# Appendix: Size focusing of islands during uptake

## A1. Premises and conventions

Ruthenium islands grow on a substrate during the nucleation stage of atomic layer deposition. Each exposure leaves mobile Ru adatoms on the substrate, and the islands collect them. The derivation rests on four premises.

1. Every island is a spherical cap with base radius $r$ and contact angle $\theta$, where $0<\theta<\pi$. The angle is the same for all islands and stays constant during growth.
2. Material enters an island through its perimeter. There is no detachment and no direct uptake on the cap surface.
3. During exposures the adatom density $\rho$ at every perimeter has one fixed value. The attachment coefficient $\kappa$, with the dimension of a velocity, is also common to all islands. Between exposures nothing grows.
4. From the starting point $n=0$ onward no nuclei are added, no island disappears and no two islands touch.

The cycle coordinate is $n=t/\tau$, where $t$ is the accumulated exposure time and $\tau$ the exposure time per cycle. It takes integer values at the ends of exposures and runs continuously within them, so a differential equation in $n$ follows from the rate equation in $t$ without averaging over cycles.

The initial radius of an island is $s$, and its radius after $n$ cycles is $r(n;s)$. Angle brackets denote the mean over islands. The absolute spread $\sigma$ is the standard deviation of the radius, and the relative spread is $\varepsilon=\sigma/\langle r\rangle$. At $n=0$ the mean radius is $r_0$, the absolute spread is $\sigma_0$ and the relative spread is $\varepsilon_0=\sigma_0/r_0$. The symbol $R(n)=r(n;r_0)$ denotes the radius of an island that starts at $r_0$.

## A2. Perimeter feeding gives $p=1$

The sphere to which the cap belongs has radius $a=r/\sin\theta$. Measured from the centre of this sphere, the cap extends from $z=a\cos\theta$ to $z=a$. Its volume is therefore

$$V=\int_{a\cos\theta}^{a}\pi(a^2-z^2)\,dz=\frac{\pi g}{3}\,r^3,\qquad g=\frac{2-3\cos\theta+\cos^3\theta}{\sin^3\theta}. \tag{A1}$$

Since $\theta$ is constant, so is $g$, and $dV/dn=\pi g r^2\,dr/dn$.

The number of atoms attached per unit perimeter length and per cycle is

$$j=\kappa\rho\tau. \tag{A2}$$

The perimeter has length $2\pi r$, and each atom adds the volume $\Omega$. The volume balance is

$$\pi g r^2\frac{dr}{dn}=2\pi r\,\Omega j. \tag{A3}$$

Division by $\pi g r^2$ gives

$$\frac{dr}{dn}=\frac{k}{r},\qquad k=\frac{2\Omega j}{g}. \tag{A4}$$

This is the case $p=1$ of the growth law

$$\frac{dr}{dn}=k\,r^{-p},\qquad k>0. \tag{A5}$$

The exponent records how the feeding scales with size. If premise 2 were replaced by uptake in proportion to the exposed cap area, the right side of (A3) would be proportional to $r^2$. Then $dr/dn$ would be constant and $p=0$.

Sections A3 to A7 treat (A5) for any $p>-1$, with the same $k$ and $p$ for all islands unless stated otherwise. The constant $k$ has the dimension of length to the power $p+1$, because $n$ is dimensionless.

## A3. Growth of a single island

Multiplying (A5) by $r^p$ separates the variables:

$$r^p\,dr=k\,dn. \tag{A6}$$

Integration from the initial radius $s$ at $n=0$ to the radius $r$ at $n$ gives

$$\frac{r^{p+1}-s^{p+1}}{p+1}=kn,$$

and hence

$$r^{p+1}=s^{p+1}+(p+1)kn. \tag{A7}$$

The power $r^{p+1}$ grows linearly in $n$. For perimeter feeding this power is $r^2$, so the base area of each island increases by $2\pi k$ per cycle, whatever its size.

## A4. Two islands

Let two islands start at radii $s_a>s_b$ and reach $r_a$ and $r_b$. Subtracting (A7) for one from (A7) for the other removes the common growth term:

$$r_a^{p+1}-r_b^{p+1}=s_a^{p+1}-s_b^{p+1}. \tag{A8}$$

The difference of the powers is conserved. Because it stays positive, the order of sizes is conserved too.

For $p=1$, factoring both differences of squares gives

$$r_a-r_b=\frac{s_a+s_b}{r_a+r_b}\,(s_a-s_b). \tag{A9}$$

Both radii grow, so the factor falls below one and the gap closes.

For general $p$, the mean value theorem applied to the function $x^{p+1}$ on each side of (A8) gives

$$r_a-r_b=\left(\frac{s_*}{r_*}\right)^{p}(s_a-s_b), \tag{A10}$$

where $s_*$ lies between $s_b$ and $s_a$, and $r_*$ lies between $r_b$ and $r_a$.

The ratio of the radii also contracts. From (A7),

$$\left(\frac{r_a}{r_b}\right)^{p+1}=\frac{s_a^{p+1}+(p+1)kn}{s_b^{p+1}+(p+1)kn}\le\left(\frac{s_a}{s_b}\right)^{p+1}. \tag{A11}$$

The inequality holds because adding the same non-negative amount to the numerator and denominator of a fraction above one cannot raise the fraction. Since $p+1>0$, it follows that

$$1\le\frac{r_a}{r_b}\le\frac{s_a}{s_b}. \tag{A12}$$

## A5. A narrow population

Let all initial radii lie between $s_{\min}$ and $s_{\max}$, and define $\lambda=s_{\max}/s_{\min}$. The population is narrow when $\lambda$ is close to one.

The variance can be written through pairs. For two islands drawn independently from the population, with radii $r$ and $r'$,

$$\tfrac12\left\langle(r-r')^2\right\rangle=\langle r^2\rangle-\langle r\rangle^2=\sigma^2. \tag{A13}$$

The task is therefore to bound the factor in (A10) for every pair. Divide that factor by $(r_0/R)^p$. The quotient is

$$\left(\frac{s_*}{r_0}\,\frac{R}{r_*}\right)^{p}. \tag{A14}$$

Let $r_{\min}$ and $r_{\max}$ be the radii reached from $s_{\min}$ and $s_{\max}$. By (A12), $R/r_{\min}\le r_0/s_{\min}$ and $r_{\max}/R\le s_{\max}/r_0$. The base of the power in (A14) is thus bounded from above by

$$\frac{s_{\max}}{r_0}\,\frac{R}{r_{\min}}\le\frac{s_{\max}}{r_0}\,\frac{r_0}{s_{\min}}=\lambda$$

and from below by

$$\frac{s_{\min}}{r_0}\,\frac{R}{r_{\max}}\ge\frac{s_{\min}}{r_0}\,\frac{r_0}{s_{\max}}=\frac1\lambda .$$

These bounds hold for every pair. Squaring (A10), averaging over pairs and using (A13) at $n=0$ and at $n$ gives

$$\lambda^{-|p|}\le\frac{\sigma(n)}{\sigma_0\,(r_0/R)^p}\le\lambda^{|p|}. \tag{A15}$$

The bounds do not depend on $n$. As $\lambda\to1$, both tend to one, and the law for the absolute spread follows:

$$\sigma(n)=\sigma_0\left(\frac{r_0}{R(n)}\right)^{p}. \tag{A16}$$

For the relative spread, the mean radius is also needed. It lies between $r_{\min}$ and $r_{\max}$, so by (A12) the ratio $\langle r\rangle/R$ lies between $1/\lambda$ and $\lambda$. It tends to one in the same limit. Dividing (A16) by $R$ gives

$$\varepsilon(n)=\varepsilon_0\left(\frac{r_0}{R(n)}\right)^{p+1}. \tag{A17}$$

Equations (A16) and (A17) are the focusing laws: the absolute spread scales as $R^{-p}$ and the relative spread as $R^{-(p+1)}$. The sign of $p$ separates three cases:

- For $p>0$, both spreads fall as the islands grow.
- For $p=0$, the absolute spread is constant and the relative spread falls as $1/R$.
- For $-1<p<0$, the absolute spread rises while the relative spread falls.

Perimeter feeding belongs to the first case, with $\sigma\propto1/R$ and $\varepsilon\propto1/R^2$.

## A6. Dependence on the cycle number

Define the focusing scale

$$n_*=\frac{r_0^{p+1}}{(p+1)k}. \tag{A18}$$

Equation (A7) with $s=r_0$ then reads

$$\left(\frac{R}{r_0}\right)^{p+1}=1+\frac{n}{n_*}. \tag{A19}$$

Insertion into the focusing laws gives

$$\sigma=\sigma_0\left(1+\frac{n}{n_*}\right)^{-p/(p+1)},\qquad \varepsilon=\frac{\varepsilon_0}{1+n/n_*}. \tag{A20}$$

The relative spread is halved after $n_*$ cycles for every $p>-1$; the exponent enters through $n_*$ alone. For $n\gg n_*$ the relative spread falls as $1/n$. With $p=1$, the absolute spread then falls as $n^{-1/2}$.

The same contraction appears in the size distribution. Let $f_0(s)$ be the initial probability density of radii and $f(r,n)$ the density after $n$ cycles. Conservation of islands requires $f\,dr=f_0\,ds$. Differentiating (A7) at fixed $n$ gives $r^p\,dr=s^p\,ds$, so

$$f(r,n)=f_0(s)\left(\frac{r}{s}\right)^p,\qquad s=\left[r^{p+1}-(p+1)kn\right]^{1/(p+1)}. \tag{A21}$$

At the moving radius $R$ the density is multiplied by $(R/r_0)^p$. This is the reciprocal of the factor by which (A16) multiplies the width, as conservation of the number of islands requires.

## A7. What the common history contributes

**Added nuclei.** Suppose that nuclei of radius $b$ appear throughout the interval from $n=0$ to $n=M$, and let $p=1$. An island born at cycle $m$ obeys $r^2=b^2+2k(n-m)$. While nucleation runs, the youngest island has radius $b$ and the oldest keeps growing, so the range of radii widens. After nucleation ends, the oldest and youngest islands satisfy

$$r_{\rm old}-r_{\rm young}=\frac{2kM}{r_{\rm old}+r_{\rm young}},\qquad n\ge M. \tag{A22}$$

The range now shrinks. Focusing therefore starts when nucleation ends, and the population at that moment supplies the initial spread for (A16) and (A17), provided that it is narrow.

**Unequal growth constants.** Suppose instead that $k$ varies slightly from island to island, independently of $s$, with relative standard deviation $\eta$. Differentiating the logarithm of (A7) at fixed $s$ and $n$ gives

$$\frac{\partial\ln r}{\partial\ln k}=\frac{kn}{r^{p+1}}=\frac{1}{p+1}\left[1-\left(\frac{s}{r}\right)^{p+1}\right]. \tag{A23}$$

To first order in the two deviations, independent contributions add in the variance:

$$\varepsilon^2=\varepsilon_0^2\left(\frac{r_0}{R}\right)^{2(p+1)}+\frac{\eta^2}{(p+1)^2}\left[1-\left(\frac{r_0}{R}\right)^{p+1}\right]^2. \tag{A24}$$

As $n\to\infty$, the first term vanishes and $\varepsilon$ tends to $\eta/(p+1)$. Growth erases the memory of the initial radius, but a persistent difference in growth constants leaves a finite relative spread. Full focusing thus requires the common $k$ that premises 1 to 3 provide.

## A8. Numerical illustration: Ru islands with $p=1$

The following model uses assumed parameters throughout, and its results belong to the model. The islands are assumed hemispherical, $\theta=\pi/2$, so (A1) gives $g=2$ and (A4) reduces to $k=\Omega j$. The other assumed parameters are:

- volume per Ru atom: $\Omega=$ 0.014 nm³
- attachment coefficient: $\kappa=$ 100 nm/s
- adatom density: $\rho=$ 0.05 nm⁻²
- initial radii: uniformly distributed from 0.80 to 1.2 nm, with mean $r_0=$ 1 nm
- smallest distance between island centres: 20 nm

The exposure time is set to $\tau=$ 1 s per cycle.

**Growth constant.** Equation (A2) gives $j=$ 5 atoms per nanometre of perimeter and cycle. The growth constant is $k=$ 0.0700 nm², and (A18) gives $n_*=r_0^2/(2k)=$ 7.14 cycles.

**Initial spread.** A uniform distribution has a standard deviation equal to its full width divided by $\sqrt{12}$. Here $\sigma_0=$ 0.115 nm, and the relative spread is $\varepsilon_0=$ 11.5 %.

**Spread after growth.** The table compares the focusing laws with direct averages. For the latter, each initial radius is carried forward with $r=\sqrt{s^2+2kn}$, and the mean and standard deviation are integrated over the uniform distribution.

| Cycles $n$ | $R$ (nm) | $\sigma$ from (A16) (nm) | $\sigma$ averaged (nm) | $\varepsilon$ from (A17) (%) | $\varepsilon$ averaged (%) |
|---|---|---|---|---|---|
| 0 | 1 | 0.115 | 0.115 | 11.5 | 11.5 |
| 20 | 1.95 | 0.0592 | 0.0591 | 3.04 | 3.03 |
| 100 | 3.87 | 0.0298 | 0.0298 | 0.770 | 0.770 |

The laws and the direct averages agree within 1 % in both later rows.

The plot below shows the absolute and the relative spread from (A20), each divided by its initial value, against the cycle number for $p=1$ and $n_*=$ 7.14 cycles. Both are nearly constant for $n\ll n_*$ and bend downwards around $n_*$, where the relative spread has fallen to half. Beyond $n_*$ the relative spread falls more steeply than the absolute spread.

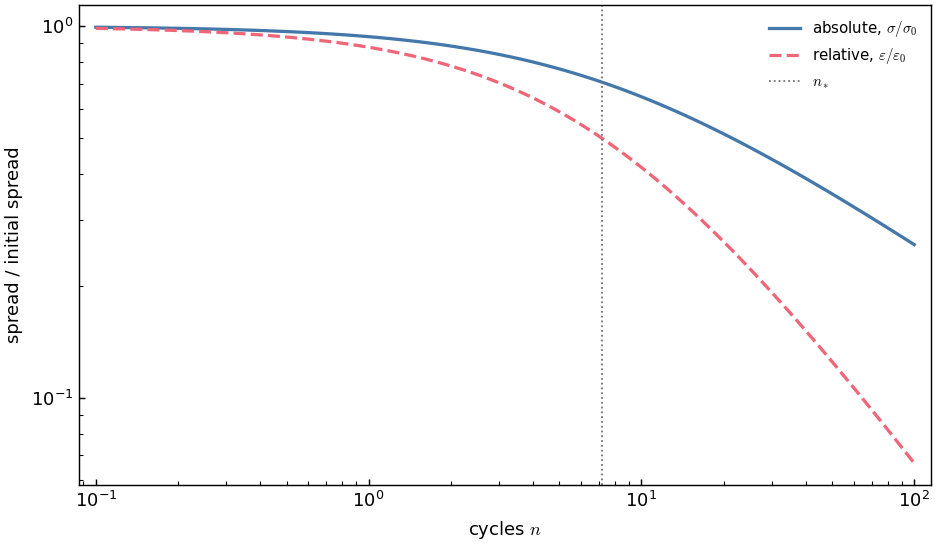

**Extremes of the population.** The largest and smallest islands initially differ by 0.400 nm. After 100 cycles their radii are 3.929 and 3.826 nm, a difference of 0.103 nm, in accordance with (A9). Twice the largest radius is 7.86 nm, below the assumed centre distance, so the islands have not touched and premise 4 is met.

**Atom balance.** The island that starts at $r_0$ gains $2\pi(R^3-r_0^3)/(3\Omega)=$ 8540 atoms in 100 cycles. Integrating the perimeter supply $2\pi Rj$ over the same cycles gives the same number, which confirms the value of $k$.

Over these 100 cycles the radius $R$ grows by a factor of 3.87. The absolute spread falls by this factor, and the relative spread falls by its square, 15.